## Wall loss of O atoms in a long tube

**Problem.** A model quartz tube of radius $R$ = 2 cm carries dilute O atoms (mass 15.999 amu) in O₂ at 2 Torr and 300 K. The assumed diffusion coefficient is 200 cm²/s at 1 Torr and scales as $1/p$. Each wall hit removes an atom with probability $\gamma$. Find the wall-loss time for two assumed walls: A with $\gamma$ = 0.001 and B with $\gamma$ = 0.1.

Take diffusion as the sole transport, the wall as the sole sink, and a density that varies with radius alone.

### Solution

**1. Wall condition.** Let $\mu$ be the direction cosine toward the wall and $v$ the mean thermal speed. Take the density per unit $\mu$ at the wall as $\tfrac{n}{2}(1+3b\mu)$, with $b$ independent of speed. Integrating $\mu v$ times this density over $-1<\mu<1$ gives the net flux $J=nvb$. Integrating over $0<\mu<1$ gives the incident flux $nv/4+J/2$. The wall removes the fraction $\gamma$ of the incident flux, so

$$J=\gamma\left(\frac{nv}{4}+\frac J2\right)\;\Rightarrow\; J=s\,n,\qquad s=\frac{\gamma v}{2(2-\gamma)} .$$

**2. Lowest radial mode.** Inserting $n=J_0(xr/R)\,e^{-t/\tau}$ into the diffusion equation gives $\tau=R^2/(x^2D)$. At $r=R$, the condition $-D\,\partial n/\partial r=s\,n$ becomes

$$x J_1(x)=\mathrm{Bi}\,J_0(x),\qquad \mathrm{Bi}=\frac{sR}{D}.$$

The lowest root lies between 0 and $j$ = 2.405, the first zero of $J_0$.

**3. Two resistances.** Since $R^2/(2\,\mathrm{Bi}\,D)=R/(2s)$, the time splits into

$$\tau=\frac{R(2-\gamma)}{\gamma v}+q\,\frac{R^2}{D},\qquad q=\frac1{x^2}-\frac1{2\,\mathrm{Bi}} .$$

The first term is the surface resistance and the second is the diffusion resistance. The coefficient $q$ has two limits:

- **Strong loss**, $\mathrm{Bi}\to\infty$: $x\to j$, so $q\to1/j^2$ = 1/5.78.
- **Weak loss**, $\mathrm{Bi}\to0$: the series of $J_0$ and $J_1$ give $\mathrm{Bi}=\tfrac{x^2}{2}\left(1+\tfrac{x^2}{8}+\dots\right)$, so $q\to1/8$.

Using the strong-loss value for every wall gives the additive estimate

$$\tau\approx\frac{R^2}{j^2D}+\frac{R(2-\gamma)}{\gamma v}.$$

**4. Numbers.** The speed is $v=\sqrt{8k_BT/(\pi m)}$ = 630 m/s. At 2 Torr, $D$ = 100 cm²/s, so $R^2/D$ = 40 ms.

| Quantity | Wall A | Wall B |
|---|---|---|
| $s$ (cm/s) | 15.8 | 1660 |
| $\mathrm{Bi}$ | 0.315 | 33.2 |
| Root $x$ | 0.7637 | 2.334 |
| Surface term (ms) | 63.45 | 0.6031 |
| $\tau$ from the root (ms) | 68.58 | 7.346 |
| Estimate with $1/j^2$ (ms) | 70.37 | 7.520 |
| Estimate with $1/8$ (ms) | 68.45 | 5.603 |

**Answer.** The model's wall-loss times are 68.6 ms for wall A and 7.35 ms for wall B. The additive estimate is too long by 2.6 % for A and 2.4 % for B.

For wall A the surface term is the larger part of $\tau$, and the coefficient $1/8$ gives the closer estimate. For wall B diffusion is the larger part, and $1/j^2$ gives the closer estimate.

The percentage error of each estimate, relative to $\tau$ from the root, is plotted against $\gamma$ for $R$ = 2 cm, 2 Torr and 300 K. With $1/j^2$ the estimate is always too long, and its error peaks between the two walls, at a value well above that for either A or B. With $1/8$ it is always too short, by a fraction that grows with $\gamma$.

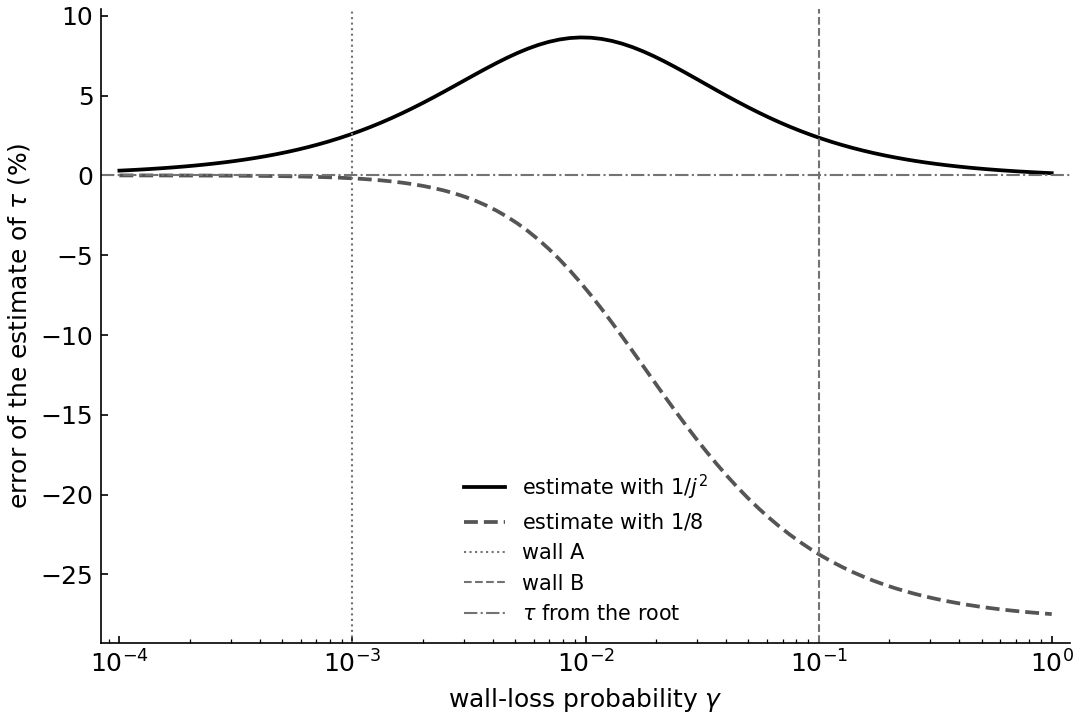

